Margin comments on the Read diode: avalanche frequency, negative resistance and their scaling, with numbers for a GaAs model at 12 GHz

The result. Let an avalanche zone of thickness lₐ feed a drift zone of length l and area A. With θ = ωl/v, the small-signal resistance is

R = [l²/(εvA)] · (1 − cos θ)/θ² · 1/(1 − ω²/ωₐ²), ωₐ² = 2α′vJ₀/ε.

Here J₀ is the bias current density, ε the permittivity, α the ionisation rate per unit length and α′ = dα/dE at the operating field.

Conventions and premises. Time dependence is exp(iωt). Field and current count as positive along the conventional current, and Z = V/I, so positive R absorbs power. Electrons and holes share one ionisation rate and one field-independent speed v. Diffusion and the thermally generated current are set to zero. At each instant the particle current is uniform across the avalanche zone. The drift zone carries electrons and has no ionisation.

1. "Where does the 2 in ωₐ² come from?"

Add the continuity equations of electrons and holes, with J = Jₙ + Jₚ, and integrate over the avalanche zone:

(lₐ/v) dJ/dt = [Jₙ − Jₚ] + 2J αlₐ.

Each ionisation makes two carriers, hence 2αlₐ. No holes enter at one end and no electrons at the other, so the bracket, taken between the ends, is −2J. Therefore

dJ/dt = (2v/lₐ) J (αlₐ − 1).

The steady state has αlₐ = 1. A small alternating field Eₐ changes αlₐ by α′lₐEₐ, so lₐ cancels:

iωJₐ = 2α′vJ₀Eₐ = εωₐ²Eₐ.

2. "Why does the sign change at ωₐ?"

The particle current Jₐ lags Eₐ by a quarter cycle at every frequency. The total current also contains the displacement current:

J = Jₐ + iωεEₐ = iωεEₐ(1 − ωₐ²/ω²).

Division gives the injected fraction

γ = Jₐ/J = 1/(1 − ω²/ωₐ²).

Below ωₐ the injected current is in phase with the total current. Above ωₐ it is in antiphase. The avalanche zone itself has the impedance lₐ/[iωεA(1 − ωₐ²/ω²)], which is purely reactive. Its contribution to R is zero.

3. "How does the drift zone turn this into resistance?"

At distance z along the electron motion the particle current is γJ exp(−iωz/v). The total current is the same at every z, so the field is

E(z) = J[1 − γ exp(−iωz/v)]/(iωε).

Integration over l and division by JA give

Z = [l/(iωεA)] · [1 − γ(1 − exp(−iθ))/(iθ)].

The real part is the stated R. The imaginary part is

X = −[l/(ωεA)] · [1 − γ (sin θ)/θ].

Since 1 − cos θ ≥ 0, R is negative for ω > ωₐ, apart from zeros at θ = 2πn with n a positive integer. Below ωₐ it is positive, apart from the same zeros.

4. "Which dimensionless groups are there?"

The quantities R, ω, l, v, ε, A, α′ and J₀ involve four independent dimensions: length, time, voltage and current. Four groups follow. One of them, A/l², drops out because the fields are one-dimensional and R varies as 1/A. With

R₀ = l²/(εvA) and θₐ = ωₐl/v,

what remains is

R/R₀ = [(1 − cos θ)/θ²] · θₐ²/(θₐ² − θ²).

With the bias current I₀ = J₀A, the second group reads

θₐ² = 2α′I₀R₀.

It is twice the voltage I₀R₀ measured against the voltage 1/α′.

5. "What are the numbers?"

The static dielectric constant of GaAs is 12.87 at 300 K (compiled values, Rakita 2019), and the model uses it at the drive frequency. The other parameters are assumed: α′ = 0.2 V⁻¹, v = 8 × 10⁶ cm/s, J₀ = 500 A/cm², l = 3 µm, lₐ = 0.3 µm and A = 10⁻⁴ cm². The results below belong to this model diode.

Avalanche frequency ωₐ/2π: 5.96 GHz
Transit angle θ at 12 GHz: 2.83 rad
Group θₐ: 1.41
Scale R₀: 98.7 Ω
Resistance R at 12 GHz: −7.90 Ω
Reactance of both zones together: −40.8 Ω

The premise of a uniform avalanche current replaces the transit phase ωlₐ/v, here 0.283 rad, by zero.

6. "What is left at low frequency?"

Expand both factors at fixed θₐ:

R/R₀ = 1/2 + θ²[1/(2θₐ²) − 1/24] + O(θ⁴).

The limit R₀/2 is the static space-charge resistance. An extra current density δJ leaves the avalanche field pinned by αlₐ = 1 and adds a field δJ z/(εv) in the drift zone. Its integral is the voltage δJ l²/(2εv). In the model R₀/2 is 49.4 Ω.

The correction changes sign at θₐ = 2√3. Below that value the avalanche response wins and R first rises with frequency. Above it, transit-time averaging wins and R first falls. The model diode lies on the rising side.

7. "How does R behave close to ωₐ?"

Put ω = ωₐ(1 + δ) and g(θ) = (1 − cos θ)/θ². Then

R/R₀ = −g(θₐ)/(2δ) + 5g(θₐ)/4 − (sin θₐ)/(2θₐ) + O(δ).

The first term is the pole, the next two are its leading correction. For the model's θₐ, pole term and correction have equal magnitude at |δ| = 1.19, which sets the scale on which the pole form gives way. If θₐ = 2πn, the double zero of 1 − cos θ cancels the pole and R passes through zero instead.

8. "Is |R| largest at θ = π?"

That depends on what is varied. At fixed ω, write

R = [v/(εAω²)] · (1 − cos θ)/(1 − ω²/ωₐ²).

As a function of l this has its largest magnitude at θ = π, or l = v/(2f) with f = ω/2π, and again at odd multiples of π. For the model the shortest such length is 3.33 µm, with R = −8.10 Ω. Near it,

1 − cos θ = 2 − (θ − π)²/2 + …,

so a length error enters in second order.

For short zones,

R = [l²/(2εvA)] · (1 − θ²/12 + …)/(1 − ω²/ωₐ²).

The leading l² law reaches the maximum value at θ = 2, which places the crossover at l = 2v/ω, here 2.12 µm.

At fixed l and varied ω the answer is different. For θₐ < 2π, both g(θ) and 1/(ω²/ωₐ² − 1) are positive and decreasing between θₐ and 2π. Their product decreases too, so |R| falls from the pole to zero at f = v/l, without a maximum at θ = π.

9. "What happens far above ωₐ?"

For θ ≫ θₐ at fixed l,

R/R₀ = −(1 − cos θ)(θₐ²/θ⁴)(1 + θₐ²/θ² + …).

Two powers of 1/θ come from the drift zone and two from the shrinking injected fraction. In the original quantities the leading term is

R ≈ −2α′v²J₀(1 − cos θ)/(ε²Aω⁴).

10. "How does R depend on the bias current?"

At fixed ω, define J* = εω²/(2α′v) and j = J₀/J* = ωₐ²/ω². Then

R = −R₀g(θ) · j/(1 − j).

Small current, j ≪ 1: R = −R₀g(j + j² + …). The linear law falls short of |R| by the fraction j, and the two-term law by the fraction j².
Large current, j ≫ 1: R = +R₀g(1 + 1/j + …). The resistance is positive and tends to a constant.

The magnitudes of the two leading laws meet at j = 1, which is the pole. At 12 GHz the model has J* = 2020 A/cm² and j = 0.247. The linear law gives −5.95 Ω, two terms give −7.42 Ω, and the full formula gives −7.90 Ω. Raising the bias past J* at this frequency turns the negative resistance positive.

The slope α′ enters through the product α′J₀, so its regimes are those of j.

11. "And v, ε and A?"

Speed. For v → ∞, θ falls as 1/v and 1/j falls as 1/v. The leading correction therefore comes from the avalanche, while transit enters one order later:

R = [l²/(2εvA)] · [1 + εω²/(2α′vJ₀) + O(v⁻²)].

For v → 0, j falls in proportion to v. R then oscillates with θ between zero and an envelope −4α′v²J₀/(ε²Aω⁴), whose leading correction is the factor 1 + j.

Permittivity. At large ε, j is small and R is negative and varies as 1/ε², with correction factor 1 + j. At small ε, R is positive and varies as 1/ε, with correction factor 1 + 1/j. The crossover is ε = 2α′vJ₀/ω².

Area. At fixed J₀, R varies as 1/A. At fixed current I₀, j = I₀/(J*A). A large area then gives negative R varying as 1/A², and a small area gives positive R varying as 1/A, with the same two correction factors. The crossover area I₀/J* is 2.47 × 10⁻⁵ cm² in the model.

12. "What does a series resistance change?"

Add an assumed Rₛ = 1 Ω. With r = Rₛ/(R₀g), the condition R + Rₛ < 0 becomes

r/(1 + r) < j < 1.

The negative-resistance window now has a lower edge in current as well. At 12 GHz it runs from 80.7 to 2020 A/cm².

At the model's fixed bias, the net resistance is negative from 5.96 GHz up to 18.0 GHz. Beyond θ = 2π the bound 1 − cos θ ≤ 2 keeps |R| below Rₛ, so no second band appears.

The plot below shows −R on a logarithmic scale against frequency, over a range that starts above the pole at 5.96 GHz, with J₀ = 500 A/cm², l = 3 µm and the other model parameters held fixed. The curve falls steadily, without a maximum at θ = π, and drops below Rₛ at 18.0 GHz, where the net resistance turns positive.

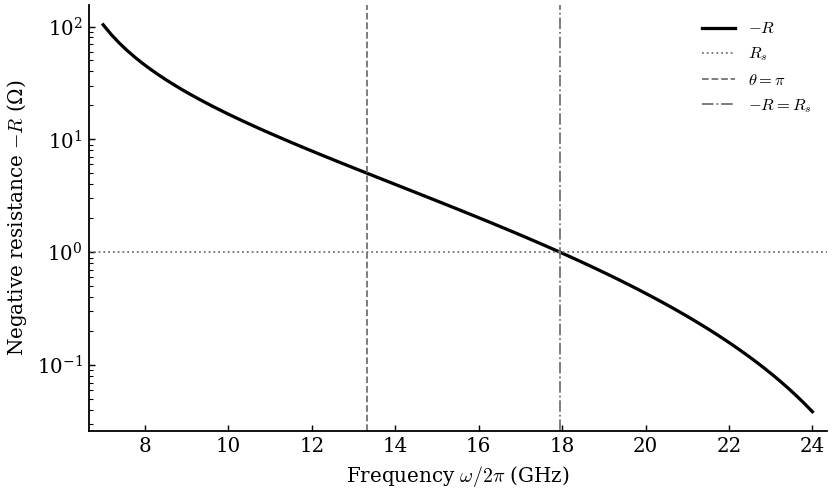

13. "How is the design moved to another frequency?"

Multiply ω by k at fixed v and ε. Keeping θ and ω/ωₐ requires l → l/k and α′J₀ → k²α′J₀. Keeping R then requires A → A/k². The product α′I₀ is unchanged, in agreement with θₐ² = 2α′I₀R₀. If lₐ → lₐ/k as well, the reactances of both zones are also unchanged.

The steady-state condition αlₐ = 1 then demands α → kα, so the operating field must change. If α′ changes with it, the required bias current varies as 1/α′. For equal α′ the bias current stays the same, while its density grows as k².

14. The crossovers in one place

ω = ωₐ: sign change of R; model 5.96 GHz.
θ = 2: end of the l² law; model 8.49 GHz at the given l.
θ = π: best length for a given frequency; model 13.3 GHz.
θ = 2π: first zero of R; model 26.7 GHz.
θₐ = 2√3: sign change of the low-frequency correction; model bias density 3040 A/cm² at the given l.